\section*{Gilbert damping from spin-orbit torque correlations}

I want the damping constant $\alpha$ of a metallic ferromagnet in terms of its bands and an electron lifetime $\tau$. I use SI units. The magnetisation $M_s\mathbf m$ is uniform over a volume $V$, with $|\mathbf m|=1$, and the gyromagnetic ratio $\gamma$ is positive. The equilibrium direction is $\hat{\mathbf z}$, a fourfold axis of the crystal. Spin is dimensionless, $\mathbf s=\boldsymbol\sigma/2$, so that $[s_y,s_z]=is_x$ and cyclically. The Fermi function at electron temperature $T_e>0$ is $f(\epsilon)$, and $f'=df/d\epsilon$.

\subsection*{Problem 1. Damping as friction}

The magnetic energy $E(\mathbf m)$ defines the field $\mathbf B=-(M_sV)^{-1}\partial E/\partial\mathbf m$, and the Gilbert equation defines $\alpha$:
\begin{equation}
\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}.
\label{eq:gilbert}
\end{equation}
Find the power $P=-\dot E$ that the magnetisation loses.

\paragraph{Solution.}
I take the cross product of $\mathbf m$ with Eq.~\eqref{eq:gilbert} and use $\mathbf m\cdot\dot{\mathbf m}=0$. This gives $\mathbf m\times\dot{\mathbf m}=\gamma\mathbf B_\perp-\alpha\dot{\mathbf m}$, where $\mathbf B_\perp$ is the part of $\mathbf B$ perpendicular to $\mathbf m$. The scalar product with $\dot{\mathbf m}$ removes the left side and leaves $\gamma\,\mathbf B\cdot\dot{\mathbf m}=\alpha|\dot{\mathbf m}|^2$. Since $P=M_sV\,\mathbf B\cdot\dot{\mathbf m}$,
\begin{equation}
P=\frac{\alpha M_sV}{\gamma}\,|\dot{\mathbf m}|^2 .
\label{eq:power}
\end{equation}
For small motions about $\hat{\mathbf z}$ a general friction loss is a quadratic form in $(\dot m_x,\dot m_y)$. A quadratic form that survives a quarter turn is a multiple of the identity, so one scalar $\alpha$ suffices. I can therefore find it from a tilt in one plane, $\mathbf m=(\sin\theta,0,\cos\theta)$, for which $|\dot{\mathbf m}|^2=\dot\theta^2$.

\subsection*{Problem 2. The power taken up by the electrons}

Independent electrons have the one-particle Hamiltonian
\begin{equation}
H(\theta)=H_0+U+H_{\rm so}+H_{\rm ex}(\theta),\qquad
H_{\rm ex}=\Delta(\mathbf r)\,\mathbf s\cdot\mathbf m .
\label{eq:ham}
\end{equation}
The periodic part $H_0$ and the static disorder $U$ are independent of spin, and $H_{\rm so}$ is the periodic spin-orbit coupling. The exchange field turns rigidly with $\mathbf m$; for $\Delta>0$ it favours spin antiparallel to $\mathbf m$, hence moment parallel to it. A bath keeps the electrons at $T_e$. Drive the tilt as $\theta=\theta_0\cos\omega t$ and find $\alpha$ from linear response.

\paragraph{Solution.}
To first order the perturbation is $X\theta_0\cos\omega t$, with $X=\partial H/\partial\theta$ at $\theta=0$. Let $|p\rangle$ and $E_p$ be the eigenstates and energies of $H\equiv H(0)$, disorder included. I take the limit of large $V$ first, so that the spectrum is continuous and the golden rule applies.

Each of the two exponentials in the cosine has amplitude $X\theta_0/2$. Absorption from $p$ to $q$ carries the weight $f_p(1-f_q)$ and the reverse emission carries $f_q(1-f_p)$, with $f_p=f(E_p)$. The difference is $f_p-f_q$, and every net transition takes up $\hbar\omega$. The mean power is
\begin{equation}
\overline P=\hbar\omega\,\frac{2\pi}{\hbar}\,\frac{\theta_0^2}{4}
\sum_{pq}|X_{pq}|^2(f_p-f_q)\,\delta(E_q-E_p-\hbar\omega).
\label{eq:golden}
\end{equation}
For $\hbar\omega\ll k_BT_e$ I replace $f_p-f_q$ by $-\hbar\omega f'(E_p)$. The factors in front of the sum then combine into $\pi\hbar\,\omega^2\theta_0^2/2$, and $\omega^2\theta_0^2/2$ is the time average of $\dot\theta^2$. The loss has the form of Eq.~\eqref{eq:power}, with
\begin{equation}
\alpha=\frac{\pi\hbar\gamma}{M_sV}\lim_{\omega\to0}
\sum_{pq}|X_{pq}|^2\,[-f'(E_p)]\,\delta(E_q-E_p-\hbar\omega).
\label{eq:alphaX}
\end{equation}

\subsection*{Problem 3. From the exchange torque to the spin-orbit torque}

Show that $X$ in Eq.~\eqref{eq:alphaX} can be replaced by
\begin{equation}
T=i[s_y,H_{\rm so}],
\label{eq:T}
\end{equation}
on the premise that the sum stays finite as $\omega\to0$ when either $T$ or $s_y$ stands in place of $X$. Interpret the diagonal elements of $T$ in the clean crystal.

\paragraph{Solution.}
A tilt of the exchange field is a spin rotation, $H_{\rm ex}(\theta)=e^{-i\theta s_y}H_{\rm ex}(0)\,e^{i\theta s_y}$, so $X=-i[s_y,H_{\rm ex}]$. I insert $H_{\rm ex}=H-H_0-U-H_{\rm so}$. Both $H_0$ and $U$ commute with $s_y$, which leaves
\begin{equation}
X=T-i[s_y,H],\qquad
X_{pq}=T_{pq}-i(E_q-E_p)(s_y)_{pq}.
\label{eq:identity}
\end{equation}
The delta function in Eq.~\eqref{eq:alphaX} sets $E_q-E_p=\hbar\omega$. By the premise, the square of the last term contributes at order $\omega^2$. By the Cauchy--Schwarz inequality the cross term is at most of order $\omega$. Both vanish in the limit. Writing $\delta(E_q-E_p)=\int d\epsilon\,\delta(\epsilon-E_p)\delta(\epsilon-E_q)$, I obtain a form that is independent of the basis:
\begin{equation}
\alpha=\frac{\pi\hbar\gamma}{M_sV}\int d\epsilon\,(-f')\,
\mathrm{Tr}\big[T\,\delta(\epsilon-H)\,T\,\delta(\epsilon-H)\big].
\label{eq:trace}
\end{equation}
Without spin-orbit coupling $T=0$, so spin-independent disorder by itself gives no damping. For $H_{\rm so}=\xi\,\mathbf l\cdot\mathbf s$, with $\mathbf l$ the orbital angular momentum in units of $\hbar$, the commutator is $T=\xi(l_xs_z-l_zs_x)$. This is one Cartesian component of a torque; it is Hermitian and has the dimension of energy.

Equation~\eqref{eq:identity} holds for $U=0$ as well. In a Bloch state $|n\rangle$ of energy $\epsilon_n$ the commutator with $H$ has zero expectation value. For a band that is nondegenerate at the given wave vector, the Hellmann--Feynman theorem then gives
\begin{equation}
T_{nn}=X_{nn}=\frac{\partial\epsilon_n}{\partial\theta}.
\label{eq:HF}
\end{equation}
The diagonal torque is the rate at which the level shifts with the tilt.

\subsection*{Problem 4. The torque-correlation formula}

Average Eq.~\eqref{eq:trace} over the disorder with two premises. First, the average of the product of the two delta functions is the product of their averages, which means that vertex corrections are omitted. Second, the retarded self-energy is a constant $-i\Gamma$, the same for all states and energies.

\paragraph{Solution.}
The label $n$ now stands for band and wave vector together, with spin included in the band label. The averaged Green function is diagonal in the Bloch states, with elements $(\epsilon-\epsilon_n+i\Gamma)^{-1}$. Its imaginary part, divided by $-\pi$, is the averaged delta function, with elements
\begin{equation}
A_n(\epsilon)=\frac{1}{\pi}\frac{\Gamma}{(\epsilon-\epsilon_n)^2+\Gamma^2},
\qquad \int A_n\,d\epsilon=1 .
\label{eq:A}
\end{equation}
An amplitude decays as $e^{-\Gamma t/\hbar}$ and a probability as $e^{-2\Gamma t/\hbar}$. I therefore define the lifetime $\tau$ and the full width $w$ by
\begin{equation}
w=2\Gamma=\frac{\hbar}{\tau}.
\label{eq:w}
\end{equation}
Taking the trace in the Bloch basis, with $T_{mn}=T_{nm}^*$, gives the Kambersky torque-correlation formula:
\begin{equation}
\alpha=\frac{\pi\hbar\gamma}{M_sV}\sum_{nm}|T_{nm}|^2
\int d\epsilon\,\Big(-\frac{\partial f}{\partial\epsilon}\Big)A_n(\epsilon)A_m(\epsilon).
\label{eq:K}
\end{equation}
The sum runs over ordered pairs. Because $T$ is lattice periodic, it connects states of equal wave vector. Every term is non-negative, so $\alpha\ge0$. The prefactor belongs to the normalisation of Eq.~\eqref{eq:T}: using $\sigma_y$ for $s_y$ would multiply the sum by 4. At finite frequency the arguments of the two spectral functions differ by $\hbar\omega$, and they vary on the scale $\Gamma$, so the static limit requires $\omega\tau\ll1$.

\subsection*{Problem 5. The two scattering limits}

Split Eq.~\eqref{eq:K} into intraband terms, $n=m$, and interband terms, $n\ne m$. Find the leading dependence of each part on $\tau$ as $\Gamma\to0$ at fixed temperature. Assume that the gaps between the bands connected by $T$ are bounded away from zero.

\paragraph{Solution.}
I first need the overlap of two spectral functions whose centres differ by $d=\epsilon_n-\epsilon_m$. It is a convolution of two Lorentzians. Each has a Fourier transform of modulus $e^{-\Gamma|t|/\hbar}$, so the convolution is a Lorentzian of half-width $2\Gamma=w$:
\begin{equation}
J(d)=\int A_nA_m\,d\epsilon=\frac{1}{\pi}\frac{w}{d^2+w^2}.
\label{eq:J}
\end{equation}

For $n=m$ the product $A_n^2$ is a single peak of weight $J(0)=\tau/(\pi\hbar)$. When $\Gamma\ll k_BT_e$, I can take $-f'$ at the centre of that peak. With Eq.~\eqref{eq:HF},
\begin{equation}
\alpha_{\rm intra}\simeq\frac{\gamma\,\tau}{M_sV}\sum_n
\Big(\frac{\partial\epsilon_n}{\partial\theta}\Big)^2[-f'(\epsilon_n)]
\;\propto\;\tau .
\label{eq:intra}
\end{equation}
I check the prefactor by a second route. Let each occupation relax in a time $\tau$ towards the Fermi function of the moving level. For slow motion it lags by $\delta f_n=-\tau f'(\epsilon_n)\dot\epsilon_n$, where $\dot\epsilon_n=\dot\theta\,\partial\epsilon_n/\partial\theta$. The irreversible power is $\sum_n\delta f_n\,\dot\epsilon_n$, and inserting it in Eq.~\eqref{eq:power} returns Eq.~\eqref{eq:intra}. A longer lifetime means a larger lag and hence a larger loss.

For $n\ne m$ and $\Gamma\ll|d|$ the product has two separate peaks. Near $\epsilon_n$ the factor $A_n$ acts as a delta function, while $A_m$ takes its tail value $\Gamma/(\pi d^2)$. The same holds near $\epsilon_m$ with the roles exchanged:
\begin{equation}
A_nA_m\simeq\frac{\Gamma}{\pi d^2}
\big[\delta(\epsilon-\epsilon_n)+\delta(\epsilon-\epsilon_m)\big].
\label{eq:peaks}
\end{equation}
The total weight is $w/(\pi d^2)$, in agreement with Eq.~\eqref{eq:J}. The two peaks contribute equally to the sum over ordered pairs, because $|T_{nm}|^2$ is symmetric. With $2\Gamma=\hbar/\tau$,
\begin{equation}
\alpha_{\rm inter}\simeq\frac{\hbar^2\gamma}{M_sV\,\tau}\sum_{n\ne m}
\frac{|T_{nm}|^2}{(\epsilon_n-\epsilon_m)^2}\,[-f'(\epsilon_n)]
\;\propto\;\frac1\tau .
\label{eq:inter}
\end{equation}
Here scattering supplies the spectral overlap that the gap would otherwise forbid. The condition on the gap is needed: as a function of $w$, the overlap $J(d)$ peaks at $w=|d|$ and falls as $1/(\pi w)$ for $w\gg|d|$. Since $J(d)/J(0)=1/(1+d^2/w^2)$, the overlap of a pair of bands tends to that of an intraband term for $|d|\ll w$.

\subsection*{Problem 6. A solvable tetragonal model}

I take four pockets $j=0,1,2,3$ in wave-vector space, mapped onto one another by the fourfold axis. Each holds an orbital doublet $\lambda=\pm1$ whose orbital moment points along $\lambda\mathbf e_j$, where
\begin{equation}
\mathbf e_j=\Big(\sin\beta\cos\frac{j\pi}{2},\;\sin\beta\sin\frac{j\pi}{2},\;\cos\beta\Big),
\qquad 0\le\beta<\frac\pi2 .
\label{eq:axes}
\end{equation}
The spin-orbit term is $H_{\rm so}=\lambda\xi\,\mathbf e_j\cdot\mathbf s$. With constants $\Delta>\xi>0$, the clean Hamiltonian is
\begin{equation}
H=\epsilon_0(\mathbf k)+\mathbf b\cdot\mathbf s,\qquad
\mathbf b=\Delta\hat{\mathbf z}+\lambda\xi\,\mathbf e_j .
\label{eq:model}
\end{equation}
For each $\lambda$ and each spin state, $\epsilon_0$ has a density of states $\rho$ per cell of volume $v$, shared equally by the pockets and constant over all energies. I let these bands carry the whole magnetisation and count it as spin moment: $M_sv=\hbar\gamma S$, with $S$ the magnitude of the spin per cell. Evaluate Eq.~\eqref{eq:K} for arbitrary $w$, without expanding in $\xi$.

\paragraph{Solution.}
The energies are $\epsilon_0\pm b_\lambda/2$, with a gap that is the same in all pockets:
\begin{equation}
b_\lambda^2=\Delta^2+\xi^2+2\lambda\Delta\xi\cos\beta .
\label{eq:gap}
\end{equation}
The torque conserves $\lambda$ and $j$. Equation~\eqref{eq:T} gives $T=\mathbf t\cdot\mathbf s$ with $\mathbf t=\lambda\xi(-e_z,0,e_x)$, where $e_x$ and $e_z$ are components of $\mathbf e_j$.

The eigenstates have their spin along $\pm\hat{\mathbf b}$. The part of $\mathbf t$ along $\hat{\mathbf b}$ gives the diagonal elements $\pm\mathbf t\cdot\hat{\mathbf b}/2=\pm\lambda\xi\Delta e_x/(2b_\lambda)$. The perpendicular part gives an off-diagonal element of squared modulus $[\mathbf t^2-(\mathbf t\cdot\hat{\mathbf b})^2]/4$. The average of $e_x^2$ over the pockets is $\tfrac12\sin^2\beta$, so the averaged squares of the diagonal and off-diagonal elements are
\begin{equation}
D_\lambda=\frac{\xi^2\Delta^2\sin^2\beta}{8b_\lambda^2},\qquad
Q_\lambda=\frac{\xi^2}{4}\Big(1-\frac{\sin^2\beta}{2}\Big)-D_\lambda .
\label{eq:DQ}
\end{equation}

The sum over wave vectors becomes $(V/v)\rho\int d\epsilon_0$. At fixed $\epsilon$ this integral turns $A_nA_m$ into $J(0)$ or $J(b_\lambda)$, neither of which depends on $\epsilon$. What remains is $\int(-f')\,d\epsilon=1$, so temperature enters the model through $\tau$ and not through $f$. Each $\lambda$ has two diagonal terms and two ordered off-diagonal pairs, and I find
\begin{equation}
\alpha=\frac{2\pi\rho}{S}\sum_\lambda\big[D_\lambda J(0)+Q_\lambda J(b_\lambda)\big].
\label{eq:step}
\end{equation}

I still need $S$. As functions of $\epsilon_0$, the occupations of the two spin bands are the same smoothed step, displaced by $b_\lambda$. The lower band therefore holds $\rho b_\lambda$ more electrons per cell than the upper one. Each of them has spin $-\hat{\mathbf b}/2$, and the transverse components cancel between pockets. Hence
\begin{equation}
S=\frac\rho2\sum_\lambda(\Delta+\lambda\xi\cos\beta)=\rho\Delta .
\label{eq:S}
\end{equation}
The density of states cancels from Eq.~\eqref{eq:step}, leaving
\begin{equation}
\alpha=\frac{2}{\Delta}\sum_\lambda
\Big[\frac{D_\lambda}{w}+\frac{Q_\lambda\,w}{b_\lambda^2+w^2}\Big].
\label{eq:full}
\end{equation}
The first term is intraband and the second interband. For $\beta=0$ the levels do not shift to first order in the tilt, and the intraband term is absent.

For $w\ll b_-$, the smaller gap, Eq.~\eqref{eq:full} reduces to
\begin{equation}
\alpha\simeq\frac2\Delta\Big(\frac{C_1}{w}+C_2w\Big),\qquad
C_1=\sum_\lambda D_\lambda,\qquad
C_2=\sum_\lambda\frac{Q_\lambda}{b_\lambda^2},
\label{eq:limit}
\end{equation}
which is also what Eqs.~\eqref{eq:intra} and \eqref{eq:inter} give for these bands. This form overestimates each interband term by the factor $1+w^2/b_\lambda^2$, so the relative excess of their sum is at most $(w/b_-)^2$. For $\beta>0$, Eq.~\eqref{eq:limit} has its minimum where its two terms are equal:
\begin{equation}
w_*=\sqrt{C_1/C_2},\qquad
\alpha_*=\frac{4}{\Delta}\sqrt{C_1C_2}.
\label{eq:min}
\end{equation}

\subsection*{Problem 7. Application to L1$_0$ FePt}

Put the model on the lattice of L1$_0$ FePt, with $\hat{\mathbf z}$ along the tetragonal $c$ axis. The compiled room-temperature lattice constants of the two-atom P4/mmm cell are $a=2.7268$~\AA{} and $c=3.7261$~\AA{} (Sawada 2023). The other parameters are assumed: an exchange splitting $\Delta=2$~eV, a strong spin-orbit coupling $\xi=0.6$~eV, a tilt $\beta=0.2$~rad of the orbital axes, $\rho=0.75$~eV$^{-1}$ and $\gamma=2\mu_B/\hbar$. The results are therefore those of the model and not of the material. Find $\alpha(\tau)$, its minimum and the effect of keeping all orders in $\xi$. Then find the decay time of a small precession at that minimum, in an assumed effective field $B=5$~T along $c$ and at $T_e=300$~K.

\paragraph{Solution.}
The cell volume is $v=a^2c=27.7$~\AA$^3$. Equation~\eqref{eq:S} gives $S=1.5$, a moment of $3.0\,\mu_B$ per cell, and $M_s=1.00 \times 10^{6}$~A/m. The gaps are $b_+=2.59$~eV and $b_-=1.42$~eV. From Eqs.~\eqref{eq:DQ} and \eqref{eq:limit} I get $C_1=0.00460$~eV$^2$ and $C_2=0.0552$.

The table lists the two parts of Eq.~\eqref{eq:full} and their sum for four lifetimes. The last column is the interband term of Eq.~\eqref{eq:limit}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\tau$ (fs) & $w$ (eV) & $\alpha_{\rm intra}$ & $\alpha_{\rm inter}$ & $\alpha$ & $1/\tau$ law \\
\hline
$30$ & $0.0219$ & $0.210$ & $0.00121$ & $0.211$ & $0.00121$ \\
$10$ & $0.0658$ & $0.0698$ & $0.00362$ & $0.0735$ & $0.00363$ \\
$3$ & $0.219$ & $0.0210$ & $0.0119$ & $0.0328$ & $0.0121$ \\
$1$ & $0.658$ & $0.00698$ & $0.0309$ & $0.0378$ & $0.0363$ \\
\hline
\end{tabular}
\end{center}

The intraband part is the larger one in the first three rows, and the interband part in the last. In that row the $1/\tau$ law is too high by $18\,\%$, within the bound $(w/b_-)^2=22\,\%$.

Equation~\eqref{eq:min} places the minimum at $w_*=0.289$~eV, with $\alpha_*=0.0318$. Solving $d\alpha/dw=0$ numerically for Eq.~\eqref{eq:full} gives a local minimum $\alpha_{\min}=0.0313$ at $w=0.306$~eV, that is, at $\tau=2.15$~fs. The two limiting laws together thus overestimate the minimum by $1.8\,\%$.

To lowest order in $\xi$ I would have $b_\lambda=\Delta$, $D_\lambda=\xi^2\sin^2\beta/8$ and $Q_\lambda=\xi^2\cos^2\beta/4$. Equation~\eqref{eq:min} would then become
\begin{equation}
\alpha_*^{(2)}=\sqrt2\,\frac{\xi^2}{\Delta^2}\sin\beta\cos\beta=0.0248.
\label{eq:second}
\end{equation}
At $\xi/\Delta=0.30$, keeping all orders in $\xi$ raises $\alpha_*$ above this quadratic estimate by a factor of $1.29$.

For the precession I linearise Eq.~\eqref{eq:gilbert} in $u=m_x+im_y$, with $\mathbf B=B\hat{\mathbf z}$. This gives $(1-i\alpha)\dot u=i\gamma Bu$, so the amplitude decays exponentially with the time constant
\begin{equation}
t_d=\frac{1+\alpha^2}{\alpha\gamma B}.
\label{eq:decay}
\end{equation}
The angular frequency is at most $\gamma B$. At the minimum, $\gamma B\tau=0.0019$ and $\hbar\gamma B/(k_BT_e)=0.022$, so both conditions for the static limit are met. The friction coefficient per volume in Eq.~\eqref{eq:power} is $\alpha_{\min}M_s/\gamma=1.79 \times 10^{-7}$~J\,s/m$^3$, and the precession decays in $t_d=36.4$~ps. A small change of $\tau$ in either direction from this local minimum of $\alpha$ shortens the decay: a longer lifetime does so through the intraband term, and a shorter one through the interband term.

The lifetime $\tau$ is varied in the plot, which shows Eq.~\eqref{eq:full} and its two parts at fixed $\Delta=2$~eV, $\xi=0.6$~eV and $\beta=0.2$~rad. The intraband part grows in proportion to $\tau$ and crosses the interband part close to the minimum at $\tau=2.15$~fs. Towards shorter lifetimes the interband part falls below the $1/\tau$ law and passes through a maximum when $w$ is comparable to the gaps $b_\pm$, which is why the minimum of $\alpha$ is only local.

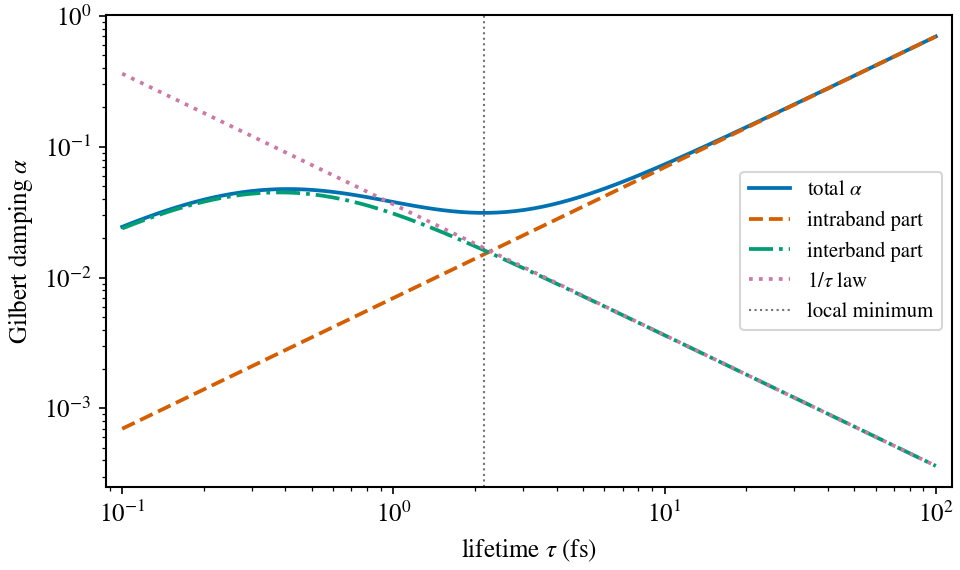

